# Depletion radius beneath a scanning gate tip

**Question.** I model a scanning gate tip as a negative point charge of magnitude $Q$ at height $h$ above the electron sheet of a gallium nitride heterostructure. The sheet has density $n_0$ and screens ideally, and I ignore dielectric contrast. Linear response seems to give depletion for

$$r^2<\left(\frac{Qh}{2\pi e n_0}\right)^{2/3}-h^2 ,$$

with onset at $Q=2\pi e n_0h^2$. How is this derived, and is the sheet really empty up to that radius and no further?

---

**Answer.** Both formulas are correct statements about linear response. Inside that radius, however, the linear density is negative. Once the density is required to stay non-negative, the onset is unchanged, but the empty disc has the larger radius

$$R=\sqrt{\frac{Q}{2\pi e n_0}-h^2}.$$

Both results are derived below.

## Premises and conventions

I use SI units, with $e>0$, $Q>0$ and an electron charge of $-e$. The sheet is the plane $z=0$, $r$ is the in-plane distance from the tip axis, and the tip charge $-Q$ sits at $r=0$, $z=h$.

1. The permittivity $\varepsilon$ is the same throughout space.
2. Without the tip, the sheet is an equipotential with uniform density $n_0$. All charges other than the sheet electrons stay fixed when the tip arrives.
3. $\phi$ is the change of potential caused by the tip and by the rearranged electrons. It vanishes at infinity, where the sheet is held at fixed potential.
4. Screening is ideal: the electrons have no kinetic or exchange energy cost, so $\phi=0$ wherever electrons are present in equilibrium.

The change of sheet charge density is

$$\sigma(r)=e\,[n_0-n(r)].$$

Linear response imposes $\phi=0$ on the whole plane and puts no bound on $n$.

## Step 1: the linear density

For $z>0$, an image charge $+Q$ at $z=-h$ makes the plane an equipotential:

$$\phi=\frac{Q}{4\pi\varepsilon}\left[-\frac{1}{\sqrt{r^2+(z-h)^2}}+\frac{1}{\sqrt{r^2+(z+h)^2}}\right].$$

For $z<0$ there is no charge, and $\phi=0$ on the plane and at infinity, so $\phi=0$ throughout that half-space. Gauss's law across the sheet then gives

$$\sigma_{\rm lin}(r)=-\varepsilon\left.\frac{\partial\phi}{\partial z}\right|_{z=0^+}=\frac{Qh}{2\pi(r^2+h^2)^{3/2}} .$$

The permittivity has cancelled. The density is

$$n_{\rm lin}(r)=n_0-\frac{Qh}{2\pi e(r^2+h^2)^{3/2}} .$$

## Step 2: the linear radius and the onset

The condition $n_{\rm lin}<0$ reads $(r^2+h^2)^{3/2}<Qh/(2\pi e n_0)$. Both sides are positive, so raising them to the power $2/3$ preserves the inequality:

$$r^2<a^2,\qquad a^2=\left(\frac{Qh}{2\pi e n_0}\right)^{2/3}-h^2 .$$

Such an $r$ exists if the right-hand side is positive, that is, if $Q$ exceeds

$$Q_c=2\pi e n_0h^2 .$$

With $q=Q/Q_c$, the radius is $a=h\sqrt{q^{2/3}-1}$. At the centre, $n_{\rm lin}(0)=n_0(1-q)$, which is negative for $q>1$.

## Step 3: conditions for a physical density

In equilibrium the density must satisfy

$$n\ge0,\qquad \phi\le0\ \text{on the plane},\qquad n\phi=0 .$$

The second condition says that an electron, with potential energy $-e\phi$, gains nothing by entering an empty region.

These conditions have at most one solution. Let $(n_1,\phi_1)$ and $(n_2,\phi_2)$ both satisfy them. The tip field cancels in $\psi=\phi_1-\phi_2$. For potentials that decay fast enough for the surface term at infinity to vanish,

$$\int\varepsilon|\nabla\psi|^2\,dV=\int(\sigma_1-\sigma_2)\psi\,d^2r=e\int(n_2\phi_1+n_1\phi_2)\,d^2r\le0 .$$

The second equality uses $n_1\phi_1=n_2\phi_2=0$. The left side is non-negative, so $\nabla\psi=0$ and the two solutions coincide.

It therefore suffices to construct one solution. For $Q\le Q_c$, the linear density is non-negative and $\phi=0$ on the plane, so it is the solution. Now take $Q>Q_c$.

## Step 4: a potential that vanishes outside a disc

Write $\sigma=\sigma_{\rm lin}+\delta\sigma$. The tip and $\sigma_{\rm lin}$ together give zero potential on the plane, so the in-plane $\phi$ comes from $\delta\sigma$ alone. Let its potential be

$$\psi(r,z)=\int_0^\infty A(k)J_0(kr)e^{-k|z|}\,dk,\qquad A(k)=\int_0^R\chi(t)\sin(kt)\,dt ,$$

where $\chi$ is smooth and $\chi(0)=\chi(R)=0$. This $\psi$ satisfies Laplace's equation off the plane. The jump of its normal derivative gives

$$\delta\sigma(r)=2\varepsilon\int_0^\infty kA(k)J_0(kr)\,dk .$$

Integration by parts, with both boundary terms zero, gives $kA(k)=\int_0^R\chi'(t)\cos(kt)\,dt$.

The $k$ integrals follow from the Laplace transform

$$\int_0^\infty e^{-pk}J_0(kr)\,dk=\frac{1}{\sqrt{r^2+p^2}},\qquad \mathrm{Re}\,p>0 .$$

Set $p=z-it$ with $t>0$ and let $z\to0^+$. Since $r^2+p^2$ approaches $r^2-t^2$ from below the real axis, the imaginary and real parts give

$$\int_0^\infty\sin(kt)J_0(kr)\,dk=\begin{cases}(t^2-r^2)^{-1/2},&t>r\\0,&t<r\end{cases}$$

$$\int_0^\infty\cos(kt)J_0(kr)\,dk=\begin{cases}0,&t>r\\(r^2-t^2)^{-1/2},&t<r\end{cases}$$

Consequently, $\phi(r)=0$ on the plane for $r>R$, while

$$\phi(r)=\int_r^R\frac{\chi(t)}{\sqrt{t^2-r^2}}\,dt\quad(r<R),$$

$$\delta\sigma(r)=2\varepsilon\int_0^{\min(r,R)}\frac{\chi'(t)}{\sqrt{r^2-t^2}}\,dt .$$

## Step 5: emptying the disc

An empty disc requires $\sigma=en_0$ for $r<R$, hence

$$2\varepsilon\int_0^r\frac{\chi'(t)}{\sqrt{r^2-t^2}}\,dt=g(r),\qquad g(r)=en_0-\frac{Qh}{2\pi(r^2+h^2)^{3/2}} .$$

This is an Abel equation. Rename $t$ as $u$, multiply by $r/\sqrt{t^2-r^2}$, integrate over $r$ from $0$ to $t$, and exchange the integrals. Because

$$\int_u^t\frac{r\,dr}{\sqrt{(t^2-r^2)(r^2-u^2)}}=\frac{\pi}{2},$$

the left side becomes $\pi\varepsilon\chi(t)$, and

$$\chi(t)=\frac{1}{\pi\varepsilon}\int_0^t\frac{s\,g(s)}{\sqrt{t^2-s^2}}\,ds .$$

The constant part of $g$ contributes $en_0t$. For the other part, substitute $v=\sqrt{t^2-s^2}$:

$$\int_0^t\frac{s\,ds}{(s^2+h^2)^{3/2}\sqrt{t^2-s^2}}=\int_0^t\frac{dv}{(t^2+h^2-v^2)^{3/2}}=\frac{t}{h(t^2+h^2)} .$$

Therefore

$$\chi(t)=\frac{t}{\pi\varepsilon}\left[en_0-\frac{Q}{2\pi(t^2+h^2)}\right].$$

To confirm that this $\chi$ solves the Abel equation, differentiate it:

$$\chi'(t)=\frac{1}{\pi\varepsilon}\left[en_0-\frac{Q}{2\pi}\,\frac{h^2-t^2}{(t^2+h^2)^2}\right].$$

Applying $-\partial/\partial h$ to

$$\int_0^r\frac{h\,dt}{(t^2+h^2)\sqrt{r^2-t^2}}=\frac{\pi}{2\sqrt{r^2+h^2}}$$

gives

$$\int_0^r\frac{h^2-t^2}{(t^2+h^2)^2\sqrt{r^2-t^2}}\,dt=\frac{\pi h}{2(r^2+h^2)^{3/2}} .$$

Together with $\int_0^r dt/\sqrt{r^2-t^2}=\pi/2$, this reproduces $g(r)$.

The condition $\chi(0)=0$ holds. The remaining condition, $\chi(R)=0$ with $R>0$, fixes the edge:

$$\boxed{R^2=\frac{Q}{2\pi e n_0}-h^2=h^2(q-1)}$$

A positive $R$ exists for $Q>Q_c$, so the onset agrees with Step 2.

## Step 6: checking the solution

**Inside the disc.** Here $n=0$ by construction. For $0<t<R$, the bracket in $\chi(t)$ is negative, so $\phi(r)<0$ for $r<R$.

**Outside the disc.** Here $\phi=0$. The Abel identity for $\chi$ holds for every $r>0$, so subtracting the part of its integral below $R$ leaves

$$e\,n(r)=2\varepsilon\int_R^r\frac{\chi'(t)}{\sqrt{r^2-t^2}}\,dt .$$

For $t\ge R$,

$$\frac{h^2-t^2}{(t^2+h^2)^2}<\frac{1}{t^2+h^2}\le\frac{1}{R^2+h^2}=\frac{2\pi e n_0}{Q},$$

so $\chi'(t)>0$ and $n(r)>0$. All conditions of Step 3 are met, and $R$ is the depletion radius of the model.

The density outside can be written in closed form. With $S=\sqrt{r^2+h^2}$ and $w=\sqrt{r^2-R^2}$,

$$\int_R^r\frac{h\,dt}{(t^2+h^2)\sqrt{r^2-t^2}}=\frac{1}{S}\arctan\frac{hw}{RS}.$$

Applying $-\partial/\partial h$ at fixed $r$ and $R$, and then using $Q/(2\pi e n_0)=R^2+h^2$, gives for $r>R$

$$\frac{n(r)}{n_0}=\frac{2}{\pi}\left[\arccos\frac{R}{r}+\frac{Rw}{S^2}-\frac{(R^2+h^2)h}{S^3}\arctan\frac{hw}{RS}\right].$$

## Step 7: comparing the two radii

For $q>1$, $q>q^{2/3}$ and hence $R>a$. Their ratio is

$$\frac{R}{a}=\sqrt{\frac{q-1}{q^{2/3}-1}}\;\longrightarrow\;\sqrt{\frac32}\qquad(q\to1^+).$$

Thus linear response gives the correct onset charge, but its radius is too small even as the onset is approached. At the true edge, $R^2+h^2=qh^2$, and the linear formula still assigns the density

$$n_{\rm lin}(R)=n_0\left(1-\frac{1}{\sqrt q}\right)>0 .$$

## Numerical illustration: a gallium nitride heterostructure channel

Take a model channel with an assumed density $n_0=$ 8 × 10¹² cm⁻², an assumed tip-charge height $h=$ 40 nm above the sheet, and an assumed tip charge of $Q/e=$ 2000 elementary charges. The premises above apply, including uniform permittivity, whose value is not needed.

The onset charge is

$Q_c/e=2\pi n_0h^2=$ 804,

so $q=$ 2.49, and the tip depletes the channel. The results are:

| Quantity | Value |
|---|---|
| Linear density at the centre, $n_0(1-q)$ | −1.19 × 10¹³ cm⁻² |
| Linear radius, $a=h\sqrt{q^{2/3}-1}$ | 36.6 nm |
| Depletion radius with $n\ge0$, $R=h\sqrt{q-1}$ | 48.8 nm |
| Ratio $R/a$ | 1.33 |
| Linear density at the true edge, $n_{\rm lin}(R)/n_0$ | 0.366 |

In this model channel, the empty disc therefore has a diameter of 97.5 nm, whereas the linear criterion gives 73.1 nm.

Step 6 gives the density that remains non-negative, plotted here as $n/n_0$ against $r$ together with the linear density of Step 1, for $n_0=$ 8 × 10¹² cm⁻², $h=$ 40 nm and $Q/e=$ 2000. The linear curve is negative inside $a$ and already well above zero at $R$. The non-negative density is zero up to $R$, then rises steeply and approaches the linear curve from below.

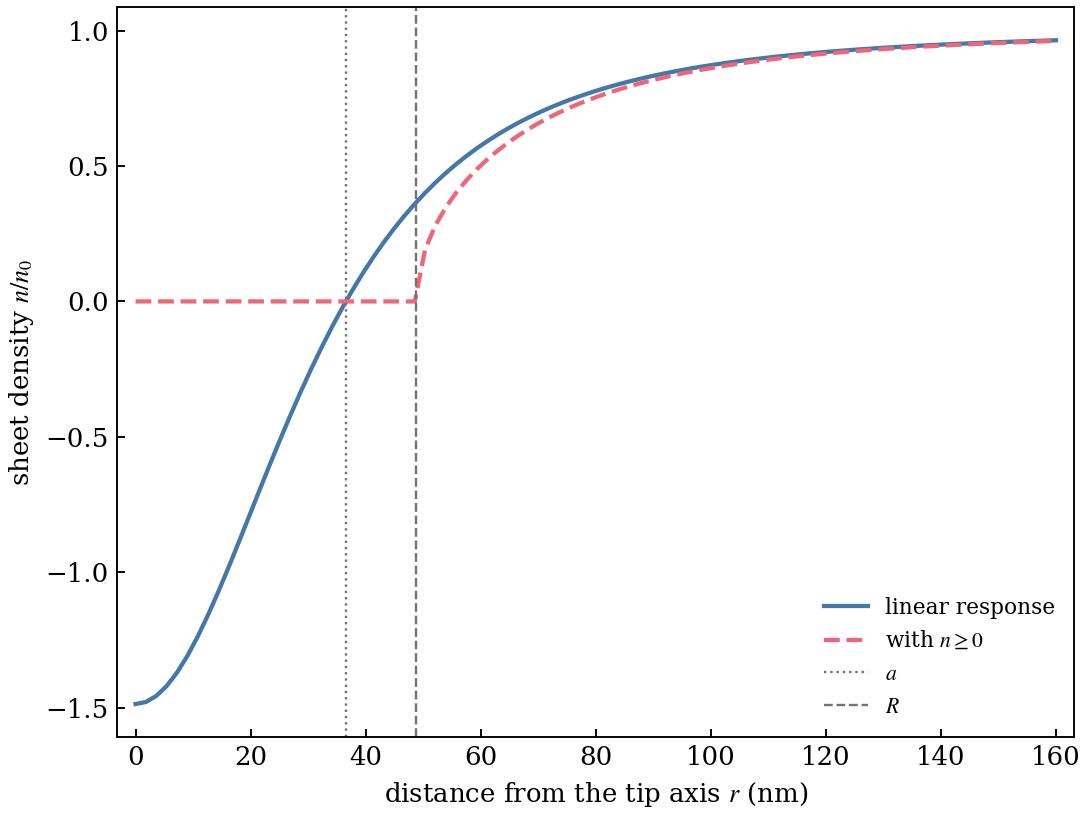

